# Where is the lowest empty orbital in a 16-electron square plane?

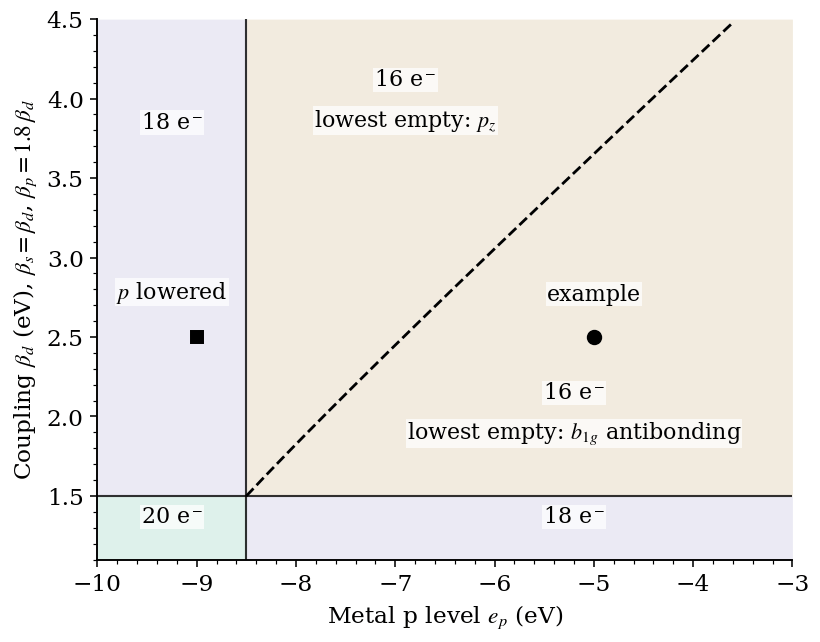

A square-planar complex with 16 electrons is often said to be two short of 18 because its lowest empty orbital is the metal $p_z$. The circle lets you test this. It stands for a simple orbital model of a metal with four σ-donor ligands, using illustrative energies not fitted to any compound.

**What the dashed line measures.** The $p_z$ orbital has no σ partner among the four ligands, so its energy is simply the horizontal coordinate, $e_p$. Its rival, the $b_{1g}$ antibonding orbital, is built from $d_{x^2-y^2}$ and ligand orbitals. Its energy depends on the coupling $\beta_d$, but not on $e_p$. On the dashed line the two energies are equal. At any height, the line's horizontal position is therefore the $b_{1g}$ energy.

**Readings.** Go left from the circle, at constant coupling, until you meet the dashed line.

- $b_{1g}$ antibonding: $-6.9 \pm 0.1$ eV
- $p_z$, at the circle itself: $-5.0 \pm 0.05$ eV

**Estimate.**

$$E(p_z)-E(b_{1g}) = -5.0-(-6.9) = 1.9\ \text{eV}$$

The reading errors add to at most 0.15 eV, so the separation is $1.9 \pm 0.2$ eV. The sign is safe: $p_z$ is not the lowest empty orbital here. Two extra electrons would enter $b_{1g}$ and weaken the σ bonds.

**Why the count is still 16.** Each label gives the number of electrons that fills every level below a chosen frontier energy, $-8.5$ eV. Keep moving left. Crossing the dashed line swaps the order of the two empty orbitals, so an added pair would now enter $p_z$. Yet the label stays at 16, because both orbitals still lie above the frontier. Only beyond the solid vertical line does $p_z$ lie below it, and its pair brings the count to 18. The count depends on which orbitals lie below the frontier; the order of those above it doesn't matter.